\subsection*{A wrong attempt: the annealed average below freezing}

\textbf{Lecturer:} The attempt on this board is wrong at low temperature. State its premises first, then carry it through to its wrong answer.

\textbf{Student:} I have $N$ Ising spins, and every group of $p$ spins has an independent Gaussian coupling of mean zero and variance $J^2p!/(2N^{p-1})$. At fixed $p$ and large $N$, two configurations with overlap $q$ have energy covariance $NJ^2q^p/2$ to leading order. For $|q|<1$ this factor $q^p$ vanishes as $p\to\infty$.

\textbf{Lecturer:} Use Derrida's result: with $N\to\infty$ first and $p\to\infty$ second, the free energy per spin is that of the random energy model. That model has $2^N$ independent Gaussian levels $E_i$ of mean zero and variance $NJ^2/2$. An overline denotes the average over levels, and $\beta=1/(k_BT)$.

\textbf{Student:} Then $Z=\sum_i e^{-\beta E_i}$, and the Gaussian integral gives
\begin{equation}
\overline{Z}=2^N\exp\left(\frac{N\beta^2J^2}{4}\right).
\label{eq:meanZ}
\end{equation}
The free energy per spin at every temperature is therefore
\begin{equation}
f=-\frac{k_BT}{N}\ln\overline{Z}=-k_BT\ln2-\frac{J^2}{4k_BT}
\qquad\text{(wrong at low $T$)}.
\label{eq:wrong}
\end{equation}
For a model system with an assumed $J=$ 10 meV at 30 K, I get $f=$ −11.5 meV.

\subsection*{The symptom}

\textbf{Lecturer:} Differentiate your answer to get the entropy per spin.

\textbf{Student:}
\begin{equation}
s_{\rm ann}=-\frac{\partial f}{\partial T}
=k_B\left(\ln2-\frac{J^2}{4k_B^2T^2}\right).
\label{eq:sann}
\end{equation}
At 30 K that is −3.05 $k_B$. It is negative, but why should that worry me?

\textbf{Lecturer:} Because the states are discrete. With weights $w_i=e^{-\beta E_i}/Z$, the entropy is $-k_B\sum_iw_i\ln w_i$. Each $w_i$ lies between 0 and 1, so no term is negative. Your entropy changes sign at
\begin{equation}
T_c=\frac{J}{2k_B\sqrt{\ln2}},
\label{eq:Tc}
\end{equation}
which is 69.7 K here.

\subsection*{The faulty line}

\textbf{Student:} But \eqref{eq:meanZ} holds at every $N$. Where could an error enter?

\textbf{Lecturer:} In the first equality of \eqref{eq:wrong}. The free energy per spin is
\begin{equation}
f=-\lim_{N\to\infty}\frac{k_BT}{N}\,\overline{\ln Z},
\label{eq:quenched}
\end{equation}
and you replaced $\overline{\ln Z}$ by $\ln\overline{Z}$. Jensen's inequality gives $\overline{\ln Z}\le\ln\overline{Z}$, so your expression is a lower bound on $f$.

\textbf{Student:} A bound could still be an equality.

\textbf{Lecturer:} Look at which levels feed $\overline{Z}$. The Gaussian density times $e^{-\beta E}$ is a Gaussian centred at $E=Ne^*$, with $e^*=-J^2/(2k_BT)$. Half of $\overline{Z}$ thus comes from levels below $Ne^*$. The Gaussian tail bound limits the probability that a sample has any such level to $\exp(Ns_{\rm ann}/k_B)$ when $s_{\rm ann}<0$. For $N=$ 20 at 30 K, this is $\exp(-61.0)$. Rare samples carry half the mean.

\subsection*{The mended derivation}

\textbf{Student:} Then count the levels that a typical sample does have.

\textbf{Lecturer:} Multiply the Gaussian density by $2^N$. At energy $Ne$ the mean number of levels grows as $\exp[Ns(e)/k_B]$, where
\begin{equation}
s(e)=k_B\left(\ln2-\frac{e^2}{J^2}\right),\qquad |e|<J\sqrt{\ln2}.
\label{eq:se}
\end{equation}
Take a narrow window around such an $e$. The number of levels in it is binomial, so its variance does not exceed its mean. By Chebyshev's inequality, at least half the mean number is present with probability tending to one. In the remaining samples $\ln Z\ge-\beta E_1$, and the Cauchy--Schwarz inequality makes their possible negative contribution to $\overline{\ln Z}/N$ vanish. Shrinking the window after $N\to\infty$ gives
\begin{equation}
f\le e-Ts(e)\qquad\text{for every } |e|<J\sqrt{\ln2}.
\label{eq:upper}
\end{equation}

\textbf{Student:} The minimum of the right-hand side is at $e^*$, which returns my formula.

\textbf{Lecturer:} When $T>T_c$, yes: $e^*$ lies inside the allowed range, and your lower bound meets this upper bound. When $T<T_c$, $e^*$ lies below the range. The right-hand side then increases with $e$ throughout the range, and approaching the lower edge gives $f\le-J\sqrt{\ln2}$.

\textbf{Student:} That is still an inequality. Perhaps the true value lies between my formula and yours.

\textbf{Lecturer:} Then sharpen the lower bound. For $0<m\le1$ and positive terms, $(\sum_ia_i)^m\le\sum_ia_i^m$. Apply this to $Z^m$, then use Jensen's inequality:
\begin{equation}
f\ge\phi(m)=-k_BT\,\frac{\ln2}{m}-\frac{mJ^2}{4k_BT}.
\label{eq:phi}
\end{equation}
Your bound is $m=1$. For $T<T_c$ the maximum of $\phi$ is at
\begin{equation}
m=\frac{T}{T_c},\qquad \phi(m)=-J\sqrt{\ln2}.
\label{eq:m}
\end{equation}
The two bounds meet, so
\begin{equation}
f=
\begin{cases}
-k_BT\ln2-\dfrac{J^2}{4k_BT}, & T\ge T_c,\\
-J\sqrt{\ln2}, & T\le T_c.
\end{cases}
\label{eq:right}
\end{equation}
Below $T_c$ the entropy per spin is zero.

\textbf{Student:} Is that $m$ the replica parameter?

\textbf{Lecturer:} It is. In one-step replica breaking, $n$ replicas form $n/m$ blocks, and the $m$ replicas of a block share one level. Each block contributes $2^N\exp(Nm^2\beta^2J^2/4)$ to $\overline{Z^n}$. Taking the logarithm, dividing by $nN$ and multiplying by $-k_BT$ gives $\phi(m)$, whose stationary point is \eqref{eq:m}.

\textbf{Student:} Zero entropy per spin suggests a single occupied level. Is the weight all on one?

\textbf{Lecturer:} Compute $Y=\overline{\sum_iw_i^2}$ for the independent levels. Since $\partial w_i/\partial E_i=-\beta(w_i-w_i^2)$, Gaussian integration by parts gives
\begin{equation}
\frac1N\,\overline{\sum_iw_iE_i}=-\frac{\beta J^2}{2}(1-Y).
\label{eq:parts}
\end{equation}
The left-hand side is the derivative of $-\overline{\ln Z}/N$ with respect to $\beta$. As $\overline{\ln Z}$ is convex in $\beta$ and its limit per spin is differentiable, the derivative converges to that of $\beta f$. For $T<T_c$ that derivative is $-J\sqrt{\ln2}$, hence
\begin{equation}
Y\to1-\frac{T}{T_c}\qquad(N\to\infty).
\label{eq:Y}
\end{equation}
At 30 K, $m=$ 0.430 and $Y=$ 0.570. A single level with all the weight would give $Y=1$, so the weight is shared.

\subsection*{The size of the error}

\textbf{Student:} How far off was my free energy?

\textbf{Lecturer:} Subtract the lower line of \eqref{eq:right} from \eqref{eq:wrong}:
\begin{equation}
f_{\rm wrong}-f=-k_B\ln2\,\frac{(T_c-T)^2}{T},\qquad T<T_c.
\label{eq:error}
\end{equation}
For the assumed $J$ at 30 K, the correct value is −8.33 meV per spin. Yours differs by −3.14 meV, so its magnitude is too large by 37.7 percent. Your entropy is −3.05 $k_B$ per spin where the correct value is zero.

Below $T_c$ your free energy bends down and away from the correct one, which stays flat; above $T_c$ the two coincide. The curves show both free energies per spin against temperature, with $J$ held at 10 meV. Your curve rises with temperature below $T_c$, and that slope is the negative entropy.

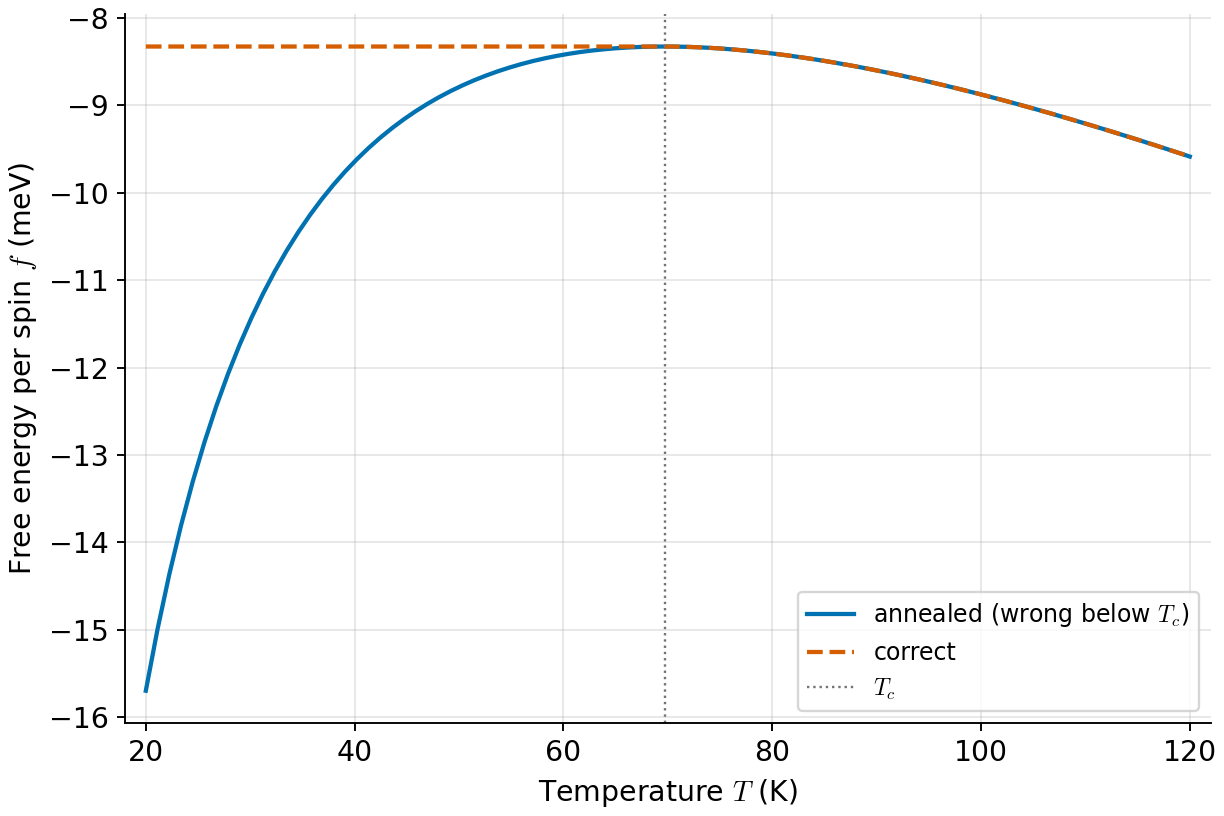

